# Trimethylaluminium leaking through a nitrogen curtain

## Problem

A planar N₂ curtain of width $w=$ 2 mm separates a trimethylaluminium (TMA) zone from a perfect sink. The total pressure is 1 atm and the temperature is 420 K. At the edge of the TMA zone the TMA partial pressure is $p=$ 100 Pa. The purge gas moves towards the TMA zone at $v=$ 0.1 m/s. The diffusivity of TMA in N₂ under these conditions is assumed to be $D=$ 0.2 cm²/s.

Find:

1. the leakage flux $J$ in molecules per area and time;
2. the ratio of $J$ to the flux $J_0$ without flow;
3. the purge velocity that lowers this ratio to 10⁻⁶.

**Model.** Transport is steady and one-dimensional, with uniform $v$, $D$ and temperature. TMA is a single ideal-gas species that does not react inside the curtain. Its mole fraction at the edge is 9.87 × 10⁻⁴, and its effect on $v$ and $D$ is left out of the model.

## Solution

### Set up the flux

Let $x$ run from the TMA edge ($x=0$, $c=c_0$) to the sink ($x=w$, $c=0$). Count $J$ positive towards the sink, and let $v>0$ be the speed of the gas in the $-x$ direction.

**Predict:** which sign does the flow term carry?

It is negative, because the gas carries TMA back:

$$J=-D\frac{dc}{dx}-vc .$$

Steady transport without reaction makes $J$ independent of $x$.

### Integrate across the curtain

**Predict:** which factor turns the two terms containing $c$ into one derivative?

Multiply by $e^{vx/D}/D$:

$$\frac{d}{dx}\left(c\,e^{vx/D}\right)=-\frac{J}{D}e^{vx/D}.$$

Integrating from $0$ to $w$ with both boundary values gives

$$-c_0=-\frac{J}{D}\int_0^w e^{vx/D}\,dx=-\frac{J}{v}\left(e^{vw/D}-1\right),$$

$$\boxed{J=\frac{v c_0}{e^{vw/D}-1}}$$

As $v\to0$, $e^{vw/D}-1\to vw/D$, so $J\to J_0=Dc_0/w$.

### 1. Leakage flux

The ideal-gas law gives $c_0=p/(k_BT)=$ 1.72 × 10²² m⁻³. The exponent is the dimensionless Péclet number

$$\mathrm{Pe}=\frac{vw}{D},$$

with the value 10. Since $vc_0$ has units (m/s)(m⁻³) = m⁻² s⁻¹,

$J=$ **7.83 × 10¹⁶ m⁻² s⁻¹**.

### 2. Effect of the flow

Without flow, $J_0=Dc_0/w=$ 1.72 × 10²⁰ m⁻² s⁻¹. Dividing the two formulas,

$$\frac{J}{J_0}=\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1},$$

which equals **4.54 × 10⁻⁴**. The concentration $c_0$ has cancelled.

### 3. Required velocity

**Predict:** does doubling $v$ halve the leakage?

Because $e^{2\mathrm{Pe}}-1=(e^{\mathrm{Pe}}-1)(e^{\mathrm{Pe}}+1)$,

$$\frac{J(2v)}{J(v)}=\frac{2}{e^{\mathrm{Pe}}+1}.$$

Here that factor is 9.08 × 10⁻⁵, so the leakage falls to far less than half.

For the target, solve

$$\frac{\mathrm{Pe}^*}{e^{\mathrm{Pe}^*}-1}=\frac{1}{\int_0^1 e^{\mathrm{Pe}^*s}\,ds}=r,$$

where $r=$ 10⁻⁶. The integral grows with $\mathrm{Pe}^*$, so there is one solution. Numerically, $\mathrm{Pe}^*=$ 16.6, and

$$v^*=\frac{\mathrm{Pe}^*D}{w}$$

gives **$v^*=$ 0.166 m/s** for the assumed diffusivity.

The leakage ratio $J/J_0$ is plotted on a logarithmic scale against the purge velocity $v$, with $w=$ 2 mm and $D=$ 0.2 cm²/s held fixed. It stays close to 1 for a very slow purge, then falls more and more steeply towards an almost straight line, and it reaches the target $r$ at $v^*$.

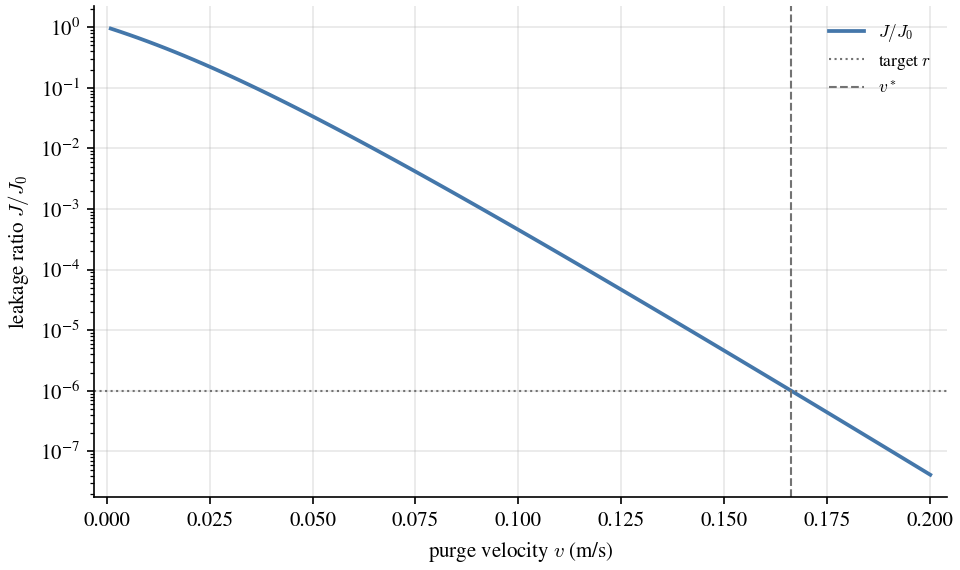

